\section*{How does the end state of a Cu chain on Cu(111) respond to a change of one parameter?}

I describe a row of Cu atoms on Cu(111) by a model: a semi-infinite chain with one orthogonal orbital per atom, numbered $n=1,2,3,\dots$ from the end atom. Substrate states are left out. Energies are measured from the level of the inner atoms, and densities of states are per spin. With hopping $t>0$ and a level shift $U$ on the end atom,
\begin{equation}
H=U|1\rangle\langle 1|-t\sum_{n\ge 1}\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr).
\label{eq:H}
\end{equation}
All values of $t$ and $U$ here are assumed. I start from $t=0.9$ eV and $U=-1.5$ eV, which gives a level below the band. What happens to it, or to the density of states at the end, if I make one of these changes?

\begin{enumerate}
\item $U$ is lowered to $-1.6$ eV.
\item $t$ is raised to $1.0$ eV.
\item The sign of $U$ is reversed.
\item $U$ is weakened to $-0.6$ eV.
\item In a separate chain with $U=0$ and the original $t$, I look at atom 2 instead of atom 1, at $E=-1.35$ eV.
\end{enumerate}

Can I predict the sign before calculating the size?

\section*{Answer}

Yes. The deciding comparison is $|U|$ against $t$: a bound end state exists if and only if $|U|>t$. Changes 1 to 3 keep the state, and change 4 removes it.

\subsection*{The bound state}

For $n\ge2$ the Schr\"odinger equation is $E\psi_n=-t(\psi_{n-1}+\psi_{n+1})$. Inserting $\psi_n\propto\lambda^n$ gives $E=-t(\lambda+1/\lambda)$. The two roots $\lambda$ have product 1, so a normalisable solution requires a root with $|\lambda|<1$, and then $\psi_n=\psi_1\lambda^{n-1}$. The equation at the end atom, $(E-U)\psi_1=-t\psi_2$, fixes $\lambda=-t/U$. Hence
\begin{equation}
E_b=U+\frac{t^2}{U},\qquad w=|\psi_1|^2=1-\frac{t^2}{U^2},\qquad |U|>t,
\label{eq:bound}
\end{equation}
where $w$ follows from summing the geometric series for the norm. The band covers $-2t\le E\le 2t$. For $U<0$ the state lies below its bottom by
\begin{equation}
D=-2t-E_b=\frac{(|U|-t)^2}{|U|}.
\label{eq:depth}
\end{equation}
The starting values give $E_b=-2.04$ eV, $D=0.240$ eV and $w=0.640$.

\subsection*{The density of states at the end}

First set $U=0$ and let $g(E)$ be the retarded Green function of the end atom. Removing that atom leaves an identical chain, whose elimination adds the self-energy $t^2g$:
\begin{equation}
g=\frac{1}{E-t^2g}.
\label{eq:dyson}
\end{equation}
Inside the band, the root with negative imaginary part is the retarded one:
\begin{equation}
g=\frac{E-i\sqrt{4t^2-E^2}}{2t^2},\qquad
\rho_1=-\frac{1}{\pi}\operatorname{Im}g=\frac{\sqrt{4t^2-E^2}}{2\pi t^2}.
\label{eq:g}
\end{equation}
Outside the band, $g=[E-\operatorname{sgn}(E)\sqrt{E^2-4t^2}]/(2t^2)$, the root that vanishes as $|E|\to\infty$.

With the shift restored, the end Green function is $G=1/(E-U-t^2g)$. Its imaginary part inside the band gives
\begin{equation}
\rho_1^{(U)}(E)=\frac{\sqrt{4t^2-E^2}}{2\pi\,(t^2+U^2-UE)}.
\label{eq:rhoU}
\end{equation}

\subsection*{Change 1: a deeper end atom}

\textbf{Reasoning.} Lowering $U$ pulls the state down. It moves by less than $U$ does, because part of the state lives on atoms whose levels stay put. To first order, the energy shift is the level shift times $w$.

\textbf{Calculation.} The first-order estimate is a drop of $0.0640$ eV. Equation \eqref{eq:bound} gives the full drop, $0.0663$ eV. It is larger than the estimate because $w$ grows as $|U|$ grows. The depth $D$ rises to $0.306$ eV.

\subsection*{Change 2: stronger hopping}

\textbf{Reasoning.} The state and the band bottom both move down. Their rates per unit of $t$ are $2t/|U|$ and $2$. Since $t<|U|$, the band bottom moves faster and catches up with the state. The state therefore becomes shallower, although its energy falls. The larger ratio $t/|U|$ also spreads it further along the chain.

\textbf{Calculation.} The level falls by $0.127$ eV, while the band bottom falls by $0.200$ eV. The depth shrinks from $0.240$ to $0.167$ eV, and the weight on the end atom from $0.640$ to $0.556$.

\subsection*{Change 3: the opposite sign of $U$}

\textbf{Reasoning.} Changing the sign of the orbital on every second atom reverses the sign of the hopping. This maps $H(-U)$ onto $-H(U)$. The spectrum is thus mirrored about $E=0$, and the weights on the atoms are unchanged.

\textbf{Calculation.} The state moves to $E_b=+2.04$ eV, which is $0.240$ eV above the band top. Its end weight remains $0.640$. The amplitude ratio $\psi_2/\psi_1=-t/U$ changes from $+0.600$ to $-0.600$, so the amplitudes now alternate in sign.

\subsection*{Change 4: a shift weaker than the hopping}

\textbf{Reasoning.} Now $|U|<t$, so there is no bound state. By completeness, the whole weight of the end orbital must lie in the band. A negative $U$ gives the larger density to the lower half of the band, because the denominator of \eqref{eq:rhoU} is smaller there.

\textbf{Calculation.} The band share of the end orbital rises from $1-w=0.360$ to 1. Setting the energy derivative of \eqref{eq:rhoU} to zero gives a maximum at
\begin{equation}
E_p=\frac{4t^2U}{t^2+U^2},\qquad
\rho_1^{(U)}(E_p)=\frac{t}{\pi(t^2-U^2)}.
\label{eq:peak}
\end{equation}
The numbers are $E_p=-1.66$ eV, with the band bottom at $-1.80$ eV, and a height of $0.637$ states per eV. The unshifted end has its maximum at $E=0$, with height $1/(\pi t)=0.354$ states per eV. The weakened attraction thus leaves a peak inside the band in place of a level below it.

The plot below shows the band density of states at the end atom for $U=0$, $-0.6$ and $-1.5$ eV, all with $t=0.9$ eV. At $U=-0.6$ eV the density piles up just above the band bottom. At $U=-1.5$ eV only a low band density remains, and the rest of the weight sits in the bound level, whose energy is marked by the vertical line.

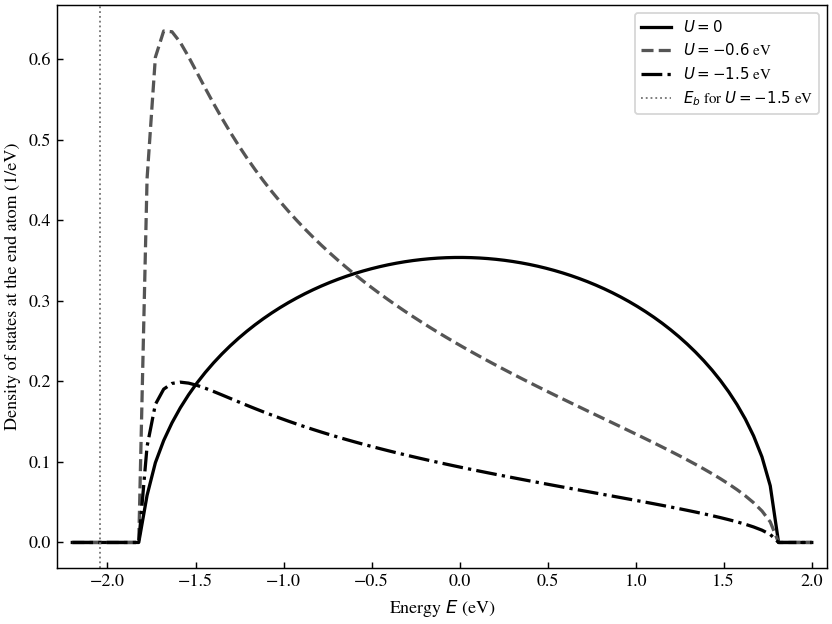

\subsection*{Change 5: atom 2 instead of atom 1}

\textbf{Reasoning.} For $U=0$ the band states vanish at the fictitious site $n=0$. They are standing waves $\sqrt{2/\pi}\,\sin n\theta$, normalised in $\theta$, with $E=-2t\cos\theta$ and $0<\theta<\pi$. Near the band bottom the wavelength is long, so the amplitude is still rising from atom 1 to atom 2. At the band centre, $\theta=\pi/2$, atom 2 sits on a node. The density should therefore increase near the bottom and vanish at the centre.

\textbf{Calculation.} Dividing the squared amplitude by $dE/d\theta=2t\sin\theta$ gives
\begin{equation}
\rho_n(E)=\frac{\sin^2 n\theta}{\pi t\sin\theta},\qquad
\frac{\rho_2}{\rho_1}=4\cos^2\theta=\frac{E^2}{t^2}.
\label{eq:rhon}
\end{equation}
The crossover is at $|E|=t$. Your energy lies outside that range but inside the band, so the density goes up: from $0.234$ to $0.526$ states per eV, a factor of $2.25$.